**Collisionless density and velocity beyond the barrier**

Electrons that cross the top of a source barrier and then fall through a potential without scattering speed up and thin out. Both effects depend on a single variable, the local potential-energy drop divided by the thermal energy.

**Premises and conventions**

The coordinate x points from source to drain, and the barrier top is at x = 0. U(x) is the electron's potential energy, including the confinement energy of its subband. k is Boltzmann's constant, T the temperature of the source, and m the effective mass. The local drop is measured by

φ(x) = [U(0) − U(x)]/(kT) ≥ 0.  (1)

The premises are:

(a) The state is steady, and electrons neither scatter nor change subband between the barrier top and the drain.

(b) U depends on x alone and does not rise anywhere between the barrier top and the drain.

(c) The band is parabolic, with kinetic energy mv²/2 for the motion along x plus a separate term for the transverse motion.

(d) At x = 0 the forward-moving electrons have a nondegenerate Maxwellian distribution at temperature T.

(e) The stream considered is the one injected by the source. The drain absorbs it completely, so no electron that has passed x returns to x.

By (b) and (c) the transverse momentum is conserved, and the transverse part of the distribution is the same factor at every x. It is integrated out. What remains is f(x,v), the density of electrons per unit of velocity v along x. Density means electrons per area for a sheet and per volume for a bulk channel.

**Step 1. The injected stream**

Premises (d) and (e) give, with a constant A,

f(0,v) = A exp[−mv²/(2kT)] for v > 0, and f(0,v) = 0 for v < 0.  (2)

The density n₀ and the particle flux J at the barrier top follow from two Gaussian integrals:

n₀ = ∫₀^∞ f(0,v) dv = A √[πkT/(2m)],  (3)

J = ∫₀^∞ v f(0,v) dv = A kT/m.  (4)

Here n₀ counts the forward-moving electrons. Their mean velocity defines v_T:

v_T = J/n₀ = √[2kT/(πm)].  (5)

**Step 2. The distribution at x**

In the steady state without collisions, the Boltzmann equation reads

v ∂f/∂x − (1/m)(dU/dx) ∂f/∂v = 0.  (6)

Its left side is, up to the factor dt, the change of f along a trajectory, because dx/dt = v and dv/dt = −(dU/dx)/m. Hence f is constant along each trajectory. An electron that leaves the barrier top with velocity v₀ > 0 arrives at x with a velocity v fixed by energy conservation:

mv²/2 = mv₀²/2 + φkT.  (7)

Since v₀ > 0, every arriving electron is faster than

v_m = √(2φkT/m).  (8)

Conversely, a state at x with v > v_m traces back to a forward-moving state at the barrier top. A state with 0 < v < v_m has too little energy to have crossed the top. Traced back, it reaches a turning point between 0 and x and then leads to the drain side, so (e) leaves it empty. States with v < 0 are empty for the same reason. Putting v₀² from (7) into (2) gives

f(x,v) = A exp(φ) exp[−mv²/(2kT)] for v > v_m, and f(x,v) = 0 otherwise.  (9)

The factor exp(φ) raises the Gaussian, while the lower limit v_m removes its slow part.

**Step 3. The density**

Integrate (9) over v and substitute s = v/√(2kT/m). The lower limit v_m becomes √φ, and

n(x) = A exp(φ) √(2kT/m) ∫_{√φ}^∞ exp(−s²) ds.  (10)

By (3), A √(2kT/m) = 2n₀/√π. The complementary error function is defined by erfc(z) = (2/√π) ∫_z^∞ exp(−s²) ds. Therefore

n(x)/n₀ = exp(φ) erfc(√φ).  (11)

**Step 4. The mean velocity**

The flux at x is

∫ v f(x,v) dv = A exp(φ) ∫_{v_m}^∞ v exp[−mv²/(2kT)] dv = A exp(φ) (kT/m) exp(−φ) = A kT/m = J.  (12)

The flux is the same at every x, as continuity requires. The mean velocity is flux divided by density, v̄(x) = J/n(x). With J = n₀v_T from (5) and with (11),

v̄(x) = v_T / [exp(φ) erfc(√φ)].  (13)

Equations (11) and (13) are the result. The shape of U(x) enters through φ alone.

**Step 5. Limits and bounds**

For small φ, erfc(√φ) = 1 − 2√(φ/π) + O(φ^{3/2}) and exp(φ) = 1 + O(φ). Hence

n/n₀ = 1 − 2√(φ/π) + O(φ),  v̄/v_T = 1 + 2√(φ/π) + O(φ).  (14)

The first change goes as the square root of the drop. It comes from the slowest injected electrons, whose velocity rises from near zero to about v_m.

For any φ, v̄ lies between two simple bounds. The lower one is v_m, since every electron in the stream is faster than v_m. For the upper one, let ⟨…⟩ be an average over the injected flux, with weight v₀f(0,v₀)/J. An electron flux dJ with velocity v contributes dJ/v to the density, so n = J⟨1/v⟩ and v̄ = 1/⟨1/v⟩. The function z^(−1/2) is convex for z > 0, and Jensen's inequality with z = v² gives ⟨1/v⟩ ≥ ⟨v²⟩^(−1/2). The flux average of mv₀²/2 is kT, so (7) gives ⟨v²⟩ = 2(φ + 1)kT/m. Together,

√(2φkT/m) ≤ v̄ ≤ √[2(φ + 1)kT/m].  (15)

The ratio of the two bounds tends to 1 as φ → ∞. In that limit v̄ approaches v_m, and n/n₀ = v_T/v̄ approaches 1/√(πφ).

The plot below shows v̄ and its two bounds from (15), in units of v_T, against √φ; in these variables the curves are the same for every T and m. The square-root onset in (14) appears here as a rise of v̄ from v_T with a finite initial slope. As the drop grows, the bounds draw together, and v̄ runs close to the upper one.

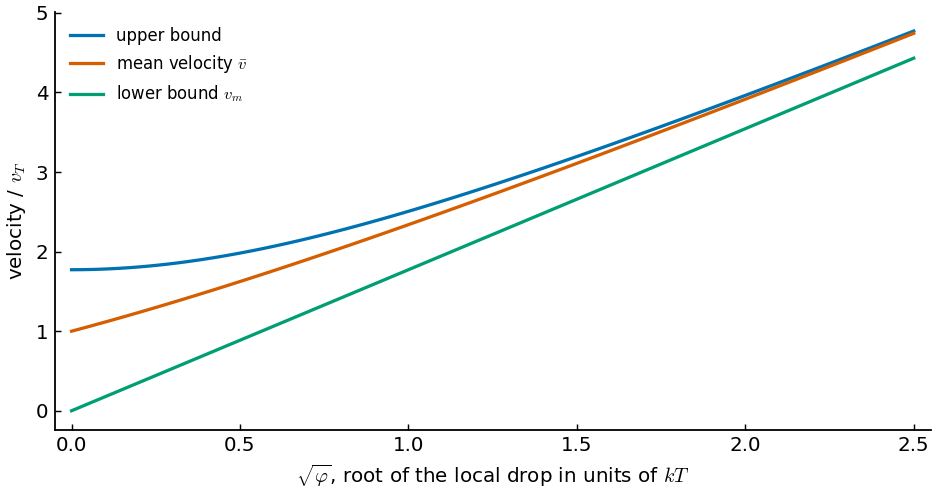

**Numerical illustration: a model InGaAs transistor**

Take a transistor with a single occupied subband at T = 300 K and a drain-source voltage V = 0.5 V. The model uses an assumed effective mass of 0.045 free-electron masses and an assumed forward-moving sheet density n₀ = 10¹⁰ cm⁻² at the barrier top. Its band is assumed parabolic up to a kinetic energy E_p = 200 meV. The result is evaluated at the plane where the potential energy has fallen by 50 meV from the barrier top, which is a part of the whole drop to the drain. Beyond this plane, premise (e) is retained: no electron of the stream returns.

*Nondegeneracy.* Let b be the Boltzmann occupation of the lowest state at the barrier top. With two spin states, integration over the forward half of the wavevector plane gives n₀ = b mkT/(2πħ²), so

b = 2πħ²n₀/(mkT) = 0.0412.

The Boltzmann occupation exceeds the Fermi–Dirac occupation by a factor of at most 1 + b. Because f is constant along trajectories, this also holds at the chosen plane.

*Density and velocity.* The inputs give

φ = 1.93,
v_T = 2.54 × 10⁵ m/s,
n/n₀ = exp(φ) erfc(√φ) = 0.340,
n = 3.40 × 10⁹ cm⁻²,
v̄ = v_T/(n/n₀) = 7.45 × 10⁵ m/s.

The bounds in (15) are 6.25 × 10⁵ m/s and 7.70 × 10⁵ m/s, and v̄ lies between them.

*Parabolic range.* Let w = E_p/(kT) − φ. An electron leaves the parabolic range at this plane if its total kinetic energy at the barrier top, along x and transverse, exceeds wkT. In the injected flux, the energy along x in units of kT has the distribution exp(−u), and the transverse energy y in the same units has the distribution exp(−y)/√(πy). The share of the flux above the limit is therefore

P = ∫₀^w exp[−(w − y)] exp(−y)/√(πy) dy + ∫_w^∞ exp(−y)/√(πy) dy = 2√(w/π) exp(−w) + erfc(√w) = 0.00887.

These electrons also move faster than v_m, so their share of the density is at most P v̄/v_m = 0.0106.

*Electrons from the drain.* Let the drain be a reservoir at the same temperature, with its electrochemical potential lower than the source's by qV, where q is the elementary charge. At equal total energy, its occupation is at most exp[−qV/(kT)] times the source's Boltzmann occupation. Extending the Gaussian in (9) to all velocities gives a density 2n₀exp(φ). The drain thus adds at most 2n₀ exp[φ − qV/(kT)] at the plane. Relative to the source stream, this is at most

2 exp[−qV/(kT)]/erfc(√φ) = 1.62 × 10⁻⁷.

At this plane of the model transistor, the source stream has thinned to 0.340 of its density at the barrier top, and its mean velocity has risen by the reciprocal factor, 2.94.